Generation–recombination noise of a compensated semiconductor

The number P of free holes in a p-type sample fluctuates because acceptors release and capture holes at random. With N_A acceptors, N_D compensating donors and the stationary hole number P₀, the variance and the relaxation time τ are

1/⟨δP²⟩ = 1/P₀ + 1/(P₀ + N_D) + 1/(N_A − N_D − P₀)

1/τ = ρ P₀ (P₀ + N_D) / ⟨δP²⟩

where ρ is the recombination rate per pair of a hole and an ionised acceptor. For P₀ ≪ N_D and P₀ ≪ N_A − N_D the variance equals the mean, and τ = 1/(ρ N_D). This page derives these statements, and the noise spectrum that follows from them.

1. Conventions

- P, N_A and N_D are numbers in the whole sample of volume V. Concentrations are written p = P/V, n_A = N_A/V and n_D = N_D/V.
- M = N_A − N_D is the net number of acceptors, with M > 0.
- Angle brackets ⟨…⟩ are averages over many identical samples. P₀ is the hole number at which generation and recombination balance, and δP = P − P₀.
- A prime means the derivative with respect to P. The index 0 on a rate means its value at P₀.
- Spectra are one-sided: they are defined for frequencies f ≥ 0, and their integral over f from 0 to ∞ is the variance.

2. Premises

(a) An acceptor is either neutral, holding one hole, or singly negative. Every donor is singly positive. There are no electrons in the conduction band.

(b) The sample as a whole is neutral. P changes only by transitions between the acceptors and the valence band. A hole that leaves through one contact is replaced at the same moment through the other.

(c) Each neutral acceptor releases its hole with probability γ dt in a short time dt. Each pair of a hole and an ionised acceptor recombines with probability ρ dt. These probabilities do not depend on the past, and γ and ρ are constants.

(d) P₀ and M − P₀ are large numbers, so that the rates may be linearised in δP around P₀.

3. The two rates

Neutrality requires that the positive charges, P holes and N_D donors, equal the number of ionised acceptors:

ionised acceptors = P + N_D

The remaining acceptors are neutral:

neutral acceptors = N_A − N_D − P = M − P

By premise (c), the generation rate g is γ times the number of neutral acceptors. The recombination rate r is ρ times the number of pairs of a hole and an ionised acceptor:

g(P) = γ (M − P)
r(P) = ρ P (P + N_D)

The donors enter both rates. They lower the number of neutral acceptors that can emit, and they provide N_D ionised acceptors that can capture even when few holes are present.

4. The balance point

P₀ is defined by g(P₀) = r(P₀). With K = γ/ρ, which is a pure number, this reads

P₀ (P₀ + N_D) = K (M − P₀)

or P₀² + (N_D + K) P₀ − K M = 0. The product of the two roots is −K M, which is negative, so there is one positive root:

P₀ = K M / [ b + √( b² + K M ) ], with b = (N_D + K)/2

At P = 0 the difference g − r is positive, and at P = M it is negative. The root therefore lies between 0 and M, as a hole number must.

5. Equations for the averages

In a time dt, P rises by 1 with probability g dt and falls by 1 with probability r dt. The average of any function F(P) therefore changes as

d⟨F⟩/dt = ⟨ g(P) [F(P+1) − F(P)] + r(P) [F(P−1) − F(P)] ⟩

For F = δP the brackets are +1 and −1:

d⟨δP⟩/dt = ⟨g − r⟩

For F = δP² the brackets are 2δP + 1 and −2δP + 1:

d⟨δP²⟩/dt = 2⟨δP (g − r)⟩ + ⟨g + r⟩

No approximation has been made up to here.

6. Linearisation

Insert P = P₀ + δP into the rates. The constant terms cancel because g₀ = r₀, and

g − r = −δP/τ − ρ δP²

with

1/τ = r₀′ − g₀′ = γ + ρ (2P₀ + N_D)

The quadratic term is smaller than the linear one by the factor ρτ|δP|. Since 1/τ is larger than 2ρP₀, this factor is below |δP|/(2P₀). Premise (d) allows us to drop the quadratic term, which leaves

d⟨δP⟩/dt = −⟨δP⟩/τ

An average deviation thus decays exponentially with the time constant τ, and in the stationary state ⟨δP⟩ = 0.

In the second equation, g + r is also taken to first order. Its average in the stationary state is g₀ + r₀ = 2r₀, because the linear term averages to zero. Hence

d⟨δP²⟩/dt = −2⟨δP²⟩/τ + 2r₀

Setting the left side to zero gives

⟨δP²⟩ = r₀ τ

The random events feed the variance at the rate 2r₀, and relaxation removes it at the rate 2⟨δP²⟩/τ.

7. Variance and relaxation time

Divide 1/τ = r₀′ − g₀′ by r₀, and use g₀ = r₀ in the second term:

1/⟨δP²⟩ = 1/(r₀ τ) = r₀′/r₀ − g₀′/g₀

These are logarithmic derivatives. Since r is a product of P and P + N_D with a constant,

r₀′/r₀ = 1/P₀ + 1/(P₀ + N_D)

Since g is a constant times M − P,

g₀′/g₀ = −1/(M − P₀)

The difference is

1/⟨δP²⟩ = 1/P₀ + 1/(P₀ + N_D) + 1/(M − P₀)

and ⟨δP²⟩ = r₀ τ, solved for the rate, is

1/τ = ρ P₀ (P₀ + N_D) / ⟨δP²⟩

The three terms belong to the three populations that take part: holes, ionised acceptors and neutral acceptors. All terms are positive, so the variance is smaller than each of the three numbers. In particular ⟨δP²⟩ < P₀: at finite P₀ the fluctuations stay below the Poisson value. The sum is also at most three times its largest term, so the variance is at least one third of the smallest population.

This closes the argument for the linearisation. The root-mean-square fluctuation, divided by any of the three populations, is smaller than 1 over the square root of that population. It is small when the populations are large, as premise (d) states.

8. The same variance from the stationary distribution

The variance can be obtained a second way, without the equations for the averages. Let π(P) be the stationary probability of finding P holes. The total probability of the states 0, 1, …, P changes only through steps between P and P + 1. In the stationary state it is constant, so the two flows across this boundary are equal:

g(P) π(P) = r(P+1) π(P+1)

Therefore

ln π(P+1) − ln π(P) = ln g(P) − ln r(P+1)

Near P₀, replace r(P+1) by r(P). This omits a nearly constant term −r₀′/r₀, which would move the maximum by −⟨δP²⟩ r₀′/r₀. By the formula of section 7, that is less than one hole. To first order in δP the difference is then

ln g(P) − ln r(P) = (g₀′/g₀ − r₀′/r₀) δP = −δP/⟨δP²⟩

Adding up these steps from P₀ outwards, with the sum replaced by an integral, gives

ln π(P₀ + δP) = ln π(P₀) − δP² / (2⟨δP²⟩)

This is a Gaussian distribution, and its variance is the one found in section 7.

9. Correlation and spectrum

Suppose that δP has the value a at time t. By section 6, its average over all later histories is a exp(−s/τ) after a further time s. Multiply by a and average over the stationary distribution of a:

⟨δP(t) δP(t+s)⟩ = ⟨δP²⟩ exp(−s/τ), for s ≥ 0

The Wiener–Khinchin theorem for a stationary process gives the one-sided spectrum as 4 times the cosine integral of this correlation over s from 0 to ∞:

S_P(f) = 4 ⟨δP²⟩ τ / [ 1 + (2πfτ)² ]

Its integral over f from 0 to ∞ is ⟨δP²⟩, as the convention requires. The spectrum is flat for 2πfτ ≪ 1 and falls to half of its plateau at the corner frequency f_c = 1/(2πτ).

To turn this into a conductance noise, add three premises: the field along the sample length L is uniform, every hole has the same constant mobility μ, and the applied voltage is small enough to leave γ and ρ unchanged. A hole drifting at the speed v then contributes the current e v/L by the Ramo–Shockley theorem. With v = μU/L at the voltage U, the conductance is G = e μ P/L². It is proportional to P, so

S_G(f)/G₀² = S_P(f)/P₀²

This is the part of the conductance noise that comes from the hole number.

10. The strongly compensated limit

Write the variance relative to P₀:

⟨δP²⟩ = P₀ / [ 1 + P₀/(P₀ + N_D) + P₀/(M − P₀) ]

For P₀ ≪ N_D and P₀ ≪ M both fractions in the bracket vanish, and

⟨δP²⟩ → P₀

For the rate, insert γ = ρ P₀ (P₀ + N_D)/(M − P₀) into 1/τ = γ + ρ (2P₀ + N_D) and take out ρ N_D:

1/τ = ρ N_D [ 1 + 2P₀/N_D + (1 + P₀/N_D) P₀/(M − P₀) ]

Under the same two conditions the bracket tends to 1, and

τ → 1/(ρ N_D)

The reason can be read from the rates. For P ≪ N_D and P ≪ M they become g = γM, a constant, and r = ρ N_D P, which is proportional to P. Holes are then generated at a steady rate, and each one recombines independently of the others with the rate ρ N_D. The flow balance of section 8 turns into

π(P+1)/π(P) = λ/(P+1), with λ = γM/(ρ N_D)

which is the recursion of a Poisson distribution with mean λ. The noise is Poissonian in this sense.

The emission rate γ has dropped out of τ. It affects the noise through the mean number of holes, P₀ = γM/(ρ N_D).

11. Two other limits

No donors, few acceptors ionised. Set N_D = 0, so that M = N_A, and let P₀ ≪ N_A. The first two terms of the variance formula are then equal and the third vanishes beside them:

⟨δP²⟩ → P₀/2 and 1/τ → 2ρP₀

Each recombination now removes a hole and an ionised acceptor in equal proportion, so the restoring rate per hole is twice ρP₀. This halves the variance. With compensation such that P₀ ≪ N_D and P₀ ≪ M, the number of ionised acceptors P + N_D is nearly fixed at N_D, and the variance has the Poisson value P₀ of section 10.

Nearly all net acceptors ionised. Let M − P₀ ≪ P₀. The third term dominates:

⟨δP²⟩ → M − P₀ and 1/τ → γ

The fluctuation is now that of the few neutral acceptors, each of which emits its hole independently with the rate γ.

⟨δP²⟩/P₀ is plotted against P₀/M from the three-term formula, with N_D/M held at 0, 0.001 and 0.1. With donors, the curves start close to the Poisson value 1, and the one for the smaller N_D/M comes down to the donor-free value 1/2 once P₀ ≫ N_D. All three fall towards zero as P₀ approaches M, where few neutral acceptors are left.

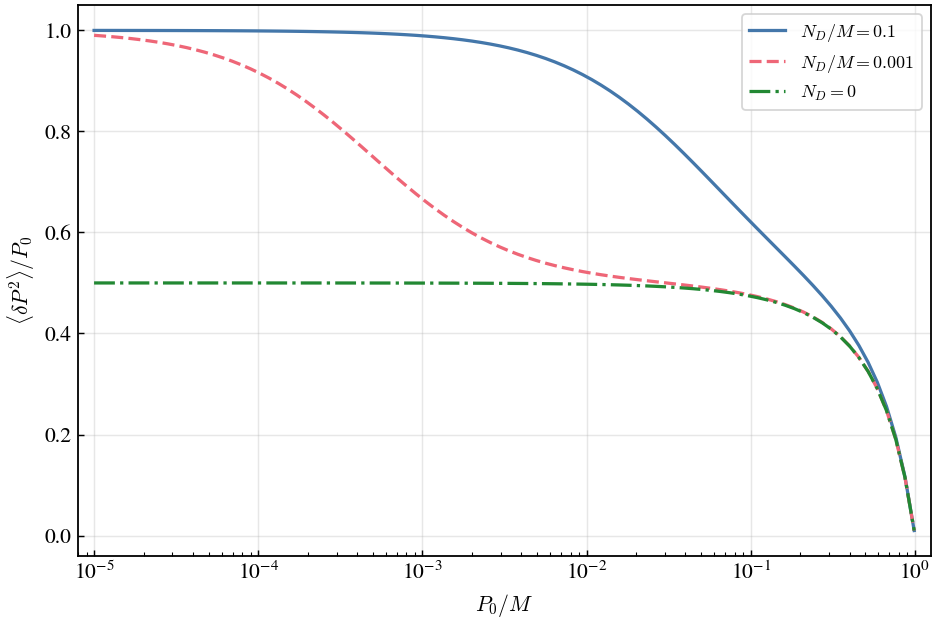

12. The n-type case

The derivation used the counts and the two rates. For an n-type sample, replace holes by electrons, P by N, and exchange donors and acceptors in all premises. With N_D > N_A the rates are

g = γ (N_D − N_A − N) and r = ρ N (N + N_A)

and the results become

1/⟨δN²⟩ = 1/N₀ + 1/(N₀ + N_A) + 1/(N_D − N_A − N₀)

1/τ = ρ N₀ (N₀ + N_A) / ⟨δN²⟩

For N₀ ≪ N_A and N₀ ≪ N_D − N_A this gives ⟨δN²⟩ = N₀ and τ = 1/(ρ N_A).

13. Illustration: GaN:Mg compensated by O donors at 250 K

Take a bar of volume V = 10⁻¹¹ cm³ with n_A = 2 × 10¹⁹ cm⁻³ Mg acceptors and n_D = 2 × 10¹⁸ cm⁻³ O donors. The premises of section 2 define the model.

Equilibrium constant. Let the neutral acceptor have one level at the energy E_A above the valence band edge, and β times as many states as the ionised one. For Boltzmann statistics of the holes, thermal equilibrium gives

K/V = p (p + n_D)/(n_A − n_D − p) = (N_v/β) exp(−E_A/k_BT)
N_v = 2 [ m_h k_BT/(2πħ²) ]^(3/2)

The assumed parameters are E_A = 0.2 eV, β = 4 and a density-of-states mass m_h = 1.5 electron masses. They give N_v = 3.51 × 10¹⁹ cm⁻³ and K/V = 8.15 × 10¹⁴ cm⁻³.

Hole number. The formula of section 4 yields P₀ = 7.30 × 10⁴, or p = 7.30 × 10¹⁵ cm⁻³. This is less than a hundredth of N_v, in keeping with Boltzmann statistics. The bar contains N_D = 2.00 × 10⁷ donors and M = 1.80 × 10⁸ net acceptors, so P₀/N_D = 0.00365 and P₀/M = 4.06 × 10⁻⁴. Both conditions of section 10 are met.

Conduction electrons. Premise (a) can be checked with the equilibrium product n p = N_c N_v exp(−E_g/k_BT). The band gap is E_g = 3.44 eV (compiled value at 300 K, Wing 2021), assumed to hold at 250 K as well. N_c follows from the formula for N_v with an assumed electron mass of 0.2 electron masses. The mean number of conduction electrons in the bar is 4 × 10⁻⁵⁹, far below one.

Variance. The three-term formula gives ⟨δP²⟩ = 7.27 × 10⁴, which is 0.40 percent below the Poisson value P₀. The root-mean-square fluctuation is 270 holes, or 0.369 percent of P₀.

Relaxation time. Let the capture coefficient be c = ρV = 10⁻⁷ cm³/s, an assumed value. Then ρ = 1.00 × 10⁴ s⁻¹ and γ = ρK = 8.15 × 10⁷ s⁻¹. The full formula gives τ = 4.96 × 10⁻¹² s, and the limit 1/(ρN_D) = 1/(c n_D) gives 5.00 × 10⁻¹² s. The limit is longer by 0.77 percent.

Spectrum. The corner frequency is f_c = 3.21 × 10¹⁰ Hz. Well below it, the relative conductance noise of the model bar is S_G/G₀² = 4⟨δP²⟩τ/P₀² = 2.71 × 10⁻¹⁶ Hz⁻¹.